PHOTON-AMPLIFIED NOISE OF LIGAND SCISSION

Claim. A voxel of organotin oxide resist absorbs a Poisson number of photons with mean N. Each absorbed photon removes a random number m of organic ligands, with mean μ and variance v. The total number S of lost ligands then has the relative variance

R = Var(S)/E[S]² = (1 + v/μ²)/N.

At fixed N, and with ligand losses that do not depend on earlier ones, no change in the yield per photon brings R below 1/N.

1. PREMISES AND CONVENTIONS

E[x] is the mean of x over repeated exposures of identical voxels, and Var(x) = E[x²] − E[x]². A scission event is the loss of one organic ligand from a tin atom.

P1. The number of photons that enter the top face of the voxel is Poisson distributed with mean M. Each is absorbed in the voxel with the same probability A, independently of the others.

P2. The i-th absorbed photon causes mᵢ ligand losses, where mᵢ is 0, 1, 2, and so on. All mᵢ follow one probability law with mean μ > 0 and finite variance v.

P3. The mᵢ are independent of one another and of the number of absorbed photons. Earlier losses therefore do not change the yield of later photons: depletion of the ligand supply is left out.

P4. All losses caused by a photon absorbed in the voxel occur in that voxel, and photons absorbed elsewhere cause none there.

P5. The voxel is a cube of side a whose top face lies in the film surface. Light of vacuum wavelength λ enters at normal incidence and is not reflected inside the film. The absorption coefficient α is defined by intensity ∝ exp(−αz) at depth z, and it stays constant during exposure. The dose D is the energy per area that enters the film.

2. FROM DOSE TO MEAN PHOTON NUMBER

One photon carries the energy hc/λ. The energy entering the top face is Da², so

M = D a² λ/(hc).

The probability of absorption between z and z + dz is α exp(−αz) dz. Integration from 0 to a gives

A = 1 − exp(−αa).

The mean number of absorbed photons is therefore

N = MA = (D a² λ/(hc)) [1 − exp(−αa)].   (1)

At fixed a, λ and α, N is proportional to D.

3. ABSORBED PHOTONS ARE POISSON DISTRIBUTED

Let K be the number of absorbed photons. If n photons enter, K is binomial. Averaging over the Poisson law of n gives

P(K = k) = Σₙ₌ₖ^∞ exp(−M) (Mⁿ/n!) · n!/(k!(n − k)!) · Aᵏ(1 − A)ⁿ⁻ᵏ.

Cancel n! and set j = n − k:

P(K = k) = exp(−M) (MA)ᵏ/k! · Σⱼ₌₀^∞ [M(1 − A)]ʲ/j!.

The sum equals exp[M(1 − A)]. With N = MA,

P(K = k) = exp(−N) Nᵏ/k!.   (2)

Two moments are needed. In the first, the factor k cancels against k!; in the second, k(k − 1) does:

E[K] = N,
E[K(K − 1)] = N².

Hence E[K²] = N² + N and Var(K) = N. The relative variance of the photon number is N/N² = 1/N.

4. MOMENTS OF THE TOTAL LOSS

By P4 the total loss is

S = m₁ + m₂ + … + m_K,

with S = 0 if K = 0. The number of terms is random, and so is each term.

Step 1: fix K = k. By P3 this does not alter the law of the mᵢ, so

E[S | k] = kμ.

Step 2: square the sum. It has k diagonal terms mᵢ² and k(k − 1) cross terms mᵢmⱼ with i ≠ j. A diagonal term has mean v + μ². A cross term has mean μ², because the two factors are independent. Thus

E[S² | k] = k(v + μ²) + k(k − 1)μ² = kv + k²μ².

Step 3: average over K with the moments of Section 3:

E[S] = μN,
E[S²] = vN + μ²(N² + N).

Step 4: subtract the squared mean:

Var(S) = vN + μ²N = N(v + μ²) = N E[m²].   (3)

The two terms have separate origins. The term μ²N is the photon noise, amplified by μ in amplitude and so by μ² in variance. The term vN is the sum of the variances that the individual photons contribute through their random yield.

Step 5: divide by E[S]² = μ²N²:

R = (1 + v/μ²)/N.   (4)

This is the claimed result.

5. THE FLOOR

A variance cannot be negative, so v/μ² ≥ 0 and

R ≥ 1/N.   (5)

Equality requires v = 0, which means that every absorbed photon removes the same number of ligands. The mean yield μ alone does not appear in the bound: amplification multiplies the signal μN and the photon part μ√N of its standard deviation by the same factor.

Define the effective photon number

N_eff = 1/R = N/(1 + v/μ²).

It satisfies N_eff ≤ N. A random yield makes the voxel as noisy as one with fewer absorbed photons and a fixed yield.

A higher mean yield can even raise R. Let every photon first remove exactly one ligand, so that v = 0 and R = 1/N. Now let it remove one or three ligands with probability 1/2 each. Then μ = 2 and v = 1, which gives R = 5/(4N). The mean loss has doubled and the relative variance has grown.

6. THREE WAYS TO CHANGE THE YIELD

6a. Better conversion of excitations into losses

Let an absorbed photon produce b bond excitations, with mean β > 0 and variance w. Each excitation leads to a ligand loss with probability p > 0, independently of the others. At fixed b the loss number m is binomial, with mean pb and variance p(1 − p)b. Averaging over b gives

μ = pβ,
v = p(1 − p)β + p²w.

The first term of v is the mean of the binomial variance, and the second is the variance of the conditional mean pb. Insertion in (4) gives

R = [1 + w/β² + (1 − p)/(pβ)]/N.   (6)

As p rises to 1, the last term in the bracket falls to zero. The term w/β² remains, because better conversion does not remove the randomness in the number of excitations.

6b. Poisson yield

Let m be Poisson distributed with mean μ. Then v = μ and

R = (1 + 1/μ)/N.   (7)

R falls as μ rises and tends to 1/N from above.

6c. Chain yield

Let a photon start a chain of scission attempts. Each attempt removes a ligand with probability r < 1, and the first failure ends the chain. Then

P(m = k) = (1 − r)rᵏ.

Differentiating the geometric series Σ rᵏ = 1/(1 − r) once and twice with respect to r gives

Σ k rᵏ = r/(1 − r)²,
Σ k(k − 1) rᵏ = 2r²/(1 − r)³.

Multiplication by 1 − r yields

μ = r/(1 − r),
E[m(m − 1)] = 2r²/(1 − r)² = 2μ².

Therefore v = 2μ² + μ − μ² = μ² + μ, and

R = (2 + 1/μ)/N.   (8)

As μ grows, R tends to 2/N. A longer chain raises the mean loss, but its own spread grows in proportion to μ in the limit of large μ. In this limit the effective photon number is N/2.

7. PHOTONS WITHOUT ANY LOSS

Suppose that a fraction q of the absorbed photons is productive and that the rest cause no loss. Let the productive photons have mean yield μ₁ and variance v₁. Then

μ = qμ₁,
E[m²] = q(v₁ + μ₁²).

Since 1 + v/μ² = E[m²]/μ², equation (4) becomes

R = (1 + v₁/μ₁²)/(qN).   (9)

The productive photons act as a Poisson set with mean qN. If q stays fixed while μ₁ is raised, the floor is 1/(qN), which lies above 1/N for q < 1.

8. YIELD AGAINST DOSE

Let a change in chemistry replace the yield law at fixed N and turn R into R′. By (5), R′ ≥ 1/N, so

R/R′ ≤ 1 + v/μ².   (10)

A dose increase by a factor f at unchanged chemistry multiplies N by f and divides R by f. It follows that no change of yield at the old dose can match a dose increase by more than the factor 1 + v/μ².

For a Poisson yield this limiting factor is 1 + 1/μ. Doubling μ gives

R/R′ = (1 + 1/μ)/(1 + 1/(2μ)) = 2(μ + 1)/(2μ + 1),   (11)

which is less than 2. Doubling the yield therefore lowers the relative variance by less than doubling the dose does, although both double the mean loss.

Now hold the mean loss T = μN fixed, as when a higher yield is used to lower the dose. With N = T/μ, equation (4) reads

R = (μ + v/μ)/T.

For a Poisson yield this is (μ + 1)/T, which rises with μ. Doubling the yield and halving the dose leaves the mean loss unchanged and raises R from (μ + 1)/T to (2μ + 1)/T.

9. WHY THE INDEPENDENCE PREMISE IS NEEDED

The floor (5) rests on P3. A limiting model with a finite supply shows this. Let the voxel hold L ligands, and let the first absorbed photon remove all of them. Later photons then find none, so their yield depends on earlier losses.

The total loss is L if K ≥ 1 and zero if K = 0. From (2), the probability of the first case is u = 1 − exp(−N). Thus E[S] = Lu and E[S²] = L²u, and

R = (u − u²)/u² = (1 − u)/u = 1/(exp(N) − 1).

Since exp(N) > 1 + N for N > 0, this R is smaller than 1/N. The photon noise is hidden because the loss count is saturated. Equations (4) and (5) therefore apply to the unsaturated count defined by P1 to P4.

10. NUMERICAL ILLUSTRATION

Take a model organotin oxide film, a surface voxel of side a = 3 nm, a dose of D = 40 mJ/cm² and extreme-ultraviolet light with λ = 13.5 nm. The absorption coefficient is assumed to be α = 0.015 nm⁻¹. The yield is assumed to be Poisson distributed with mean μ = 3. The film is assumed to hold 6 ligands per nm³.

Photon count, from (1):

Photon energy: hc/λ = 91.8 eV
Photons entering the top face: M = 245
Absorbed fraction: A = 0.0440
Mean absorbed photons: N = 10.8

Mean loss:

E[S] = μN = 32.3 ligands, out of a supply of 162.

Relative variance, from (7):

R = (1 + 1/μ)/N = 0.124

The relative standard deviation is √R = 35.2 %. The floor, set by the photon number, is 1/√N = 30.5 %.

Now double the mean yield to 6 at the same dose, keeping the Poisson law and P3. The mean loss rises to 64.6 ligands, while √R falls to 32.9 %, still above the floor. By (11), the same reduction in R at the original yield would take a dose of 45.7 mJ/cm².

The most that any change of yield can achieve at 40 mJ/cm² follows from (10). It equals the effect of raising the dose to D(1 + 1/μ) = 53.3 mJ/cm² at the original yield.

If the yield instead follows the chain law (8), the two mean yields give √R = 46.6 % and 44.9 %. With this law, √R cannot fall below √(2/N) = 43.1 %, however large the mean yield becomes.

As the mean yield μ rises at 40 mJ/cm², √R falls towards the floor 1/√N for the Poisson yield and towards √(2/N) for the chain yield, but crosses neither limit. Doubling the dose to 80 mJ/cm² lowers the whole Poisson curve and takes it below the old floor once μ exceeds 1. The curves show √R against μ without depletion, for a = 3 nm, λ = 13.5 nm and α = 0.015 nm⁻¹.

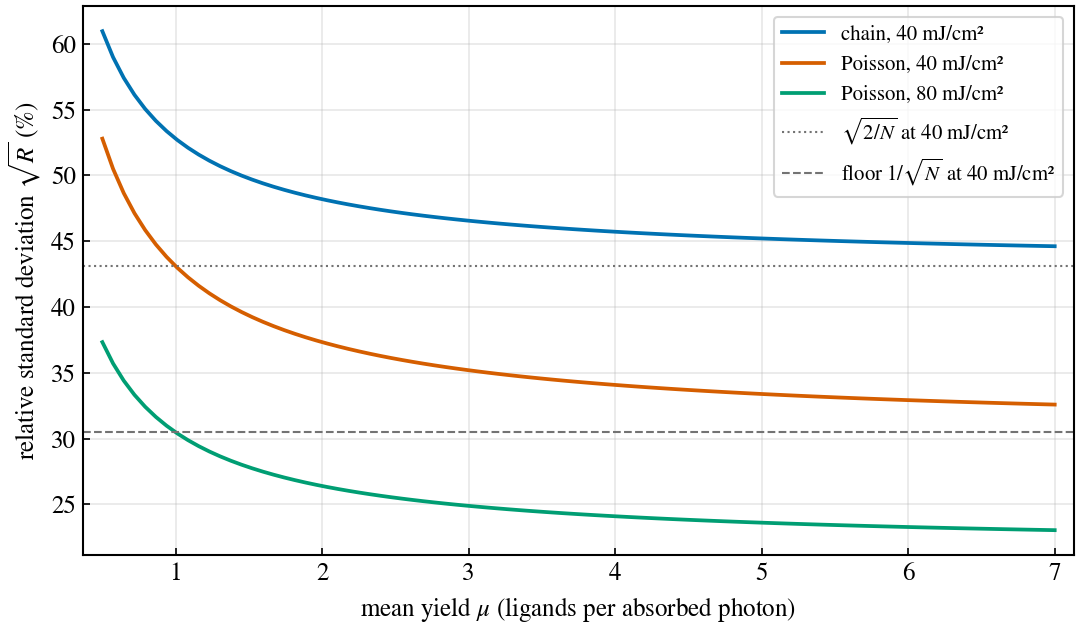

These values belong to the model with the assumed absorption, ligand density and yield laws, without depletion. In it, doubling the Poisson yield doubles the mean ligand loss but leaves the relative noise above the floor of 30.5 % set by 10.8 absorbed photons.